# Haydock recursion and its terminator: a three-transition model of H₂O

## Problem

Model the process gas H₂O by three orthonormal electron–hole transitions. All parameters are assumed, so the results belong to the model. The Tamm–Dancoff Hamiltonian (the Hermitian resonant block of the static Bethe–Salpeter matrix) and the dipole vector for one polarisation, divided by the elementary charge, are

$$H=\begin{pmatrix}8.1&0.2&−0.2\\ 0.2&9.6&−0.5\\ −0.2&−0.5&12.3\end{pmatrix}\text{eV},\qquad P=\begin{pmatrix}0.4\\ 0.4\\ 0.2\end{pmatrix}\text{Å}.$$

Define $G(z)=\langle P|(z-H)^{-1}|P\rangle$ and the spectrum $S(E)=-\operatorname{Im}G(E+i0)/\pi$.

1. Derive the continued fraction for $G$ and find the spectral lines.
2. How many moments $\mu_k=\langle P|H^k|P\rangle$ survive truncation after $n$ steps?
3. Find the spectrum when the coefficients of the second step are repeated indefinitely.

## Solution

### 1. Continued fraction

Start from $q_1=P/|P|$, where $|P|^2=0.360$ Å², and set $b_1=0$. Lanczos step $j$ is

$$a_j=q_j^\dagger Hq_j,\qquad b_{j+1}q_{j+1}=(H-a_j)q_j-b_jq_{j-1},$$

with $b_{j+1}\ge0$ normalising $q_{j+1}$. The subtractions remove the components along $q_j$ and $q_{j-1}$. For $i<j-1$, Hermiticity gives $q_i^\dagger Hq_j=(Hq_i)^\dagger q_j=0$. By induction the $q_j$ are orthonormal, and in their basis $H$ is a tridiagonal matrix $T$.

| $j$ | $3q_j$ | $3Hq_j$ (eV) | $a_j$ (eV) | $b_{j+1}$ (eV) |
|---|---|---|---|---|
| 1 | (2, 2, 1) | (16.4, 19.1, 10.9) | 9.10 | 0.900 |
| 2 | (−2, 1, 2) | (−16.4, 8.20, 24.5) | 10 | 1.80 |
| 3 | (1, −2, 2) | (7.30, −20, 25.4) | 10.9 | 0 |

Let $D_j$ be the determinant of $z-T$ with the first $j-1$ rows and columns deleted, with $D_4=1$ and $D_5=0$. First-row expansion gives $D_j=(z-a_j)D_{j+1}-b_{j+1}^2D_{j+2}$, so $g_j=D_{j+1}/D_j$ obeys

$$g_j=\frac{1}{z-a_j-b_{j+1}^2g_{j+1}}.$$

By Cramer's rule $G=|P|^2g_1$, that is,

$$G(z)=\cfrac{|P|^2}{z-a_1-\cfrac{b_2^2}{z-a_2-\cfrac{b_3^2}{z-a_3}}}.$$

With $y=z-a_2$, the poles $E_s$ solve

$$D_1=y^3-(4.86\ \text{eV}^2)\,y-2.187\ \text{eV}^3=0.$$

Thus $S=\sum_sw_s\,\delta(E-E_s)$, with residues $w_s=|P|^2D_2(E_s)/D_1'(E_s)$:

| $E_s$ (eV) | $w_s$ (Å²) |
|---|---|
| 8.07 | 0.127 |
| 9.53 | 0.223 |
| 12.4 | 0.0107 |

### 2. Moments

The moment $\mu_k=|P|^2(T^k)_{11}$ sums over $k$-move paths from site 1 back to itself. Staying at site $j$ contributes a factor $a_j$; hopping between $j$ and $j+1$ contributes $b_{j+1}$. Visiting site $n+1$ takes $2n$ moves, so truncation after $a_n$ preserves **the first $2n$ moments**, $\mu_0,\dots,\mu_{2n-1}$. A tail attached through the true $b_{n+1}$ also preserves $\mu_{2n}$, because $a_{n+1}$ first enters $\mu_{2n+1}$.

### 3. Terminator

Set $a=a_2$ and $b=b_3$. A constant semi-infinite chain is unchanged by removing its first site, so its fraction satisfies $t=1/(z-a-b^2t)$. The root decaying as $1/z$ is

$$t(z)=\frac{z-a-\sqrt{(z-a)^2-4b^2}}{2b^2},$$

where the square root behaves as $z-a$ at large $|z|$. Its cut is a continuum from $a-2b=6.4$ eV to $a+2b=13.6$ eV. There, with $x=E-a$,

$$b_2^2\,t(E+i0)=\Delta-i\Gamma,\qquad \Delta=\frac{b_2^2x}{2b^2},\qquad \Gamma=\frac{b_2^2\sqrt{4b^2-x^2}}{2b^2}.$$

Replacing $g_2$ by $t$ gives $\tilde G=|P|^2/(z-a_1-b_2^2t)$ and

$$\tilde S(E)=\frac{|P|^2}{\pi}\,\frac{\Gamma}{(E-a_1-\Delta)^2+\Gamma^2}.$$

At the band centre, $\Delta=0$, $\Gamma=0.450$ eV and $\tilde S=0.0509$ Å²/eV.

Outside the band, $t$ is the smaller in magnitude of two roots with product $1/b^2$, so $|b_2^2t|\le b_2^2/b=0.450$ eV. This is less than $|E-a_1|\ge2b-|a-a_1|=2.70$ eV, so $\tilde G$ has no isolated pole and the continuum carries the whole weight $|P|^2$.

The plot below shows $\tilde S(E)$ for $a=10.0$ eV and $b=1.80$ eV, with the three exact line positions $E_1<E_2<E_3$ marked. The terminator replaces the two strong lines at 8.07 and 9.53 eV by a single peak between them. Near the weak line at 12.4 eV there is only a smooth tail, which ends at the band edge, 13.6 eV.

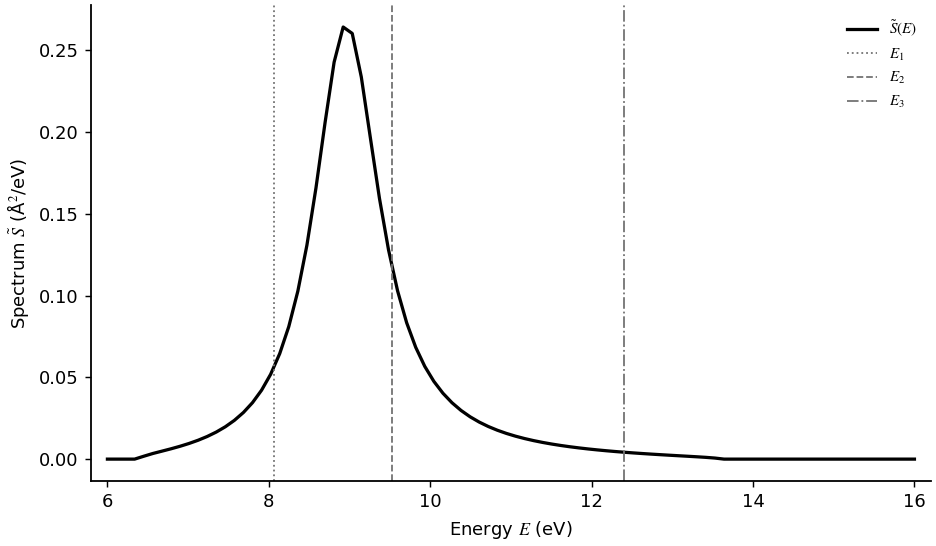

The continuum therefore shares $\mu_0,\dots,\mu_4$ with the three lines. The first difference comes from the path 1→2→3→3→2→1:

$$\tilde\mu_5-\mu_5=|P|^2b_2^2b_3^2(a-a_3)=−0.850\ \text{Å}^2\,\text{eV}^5.$$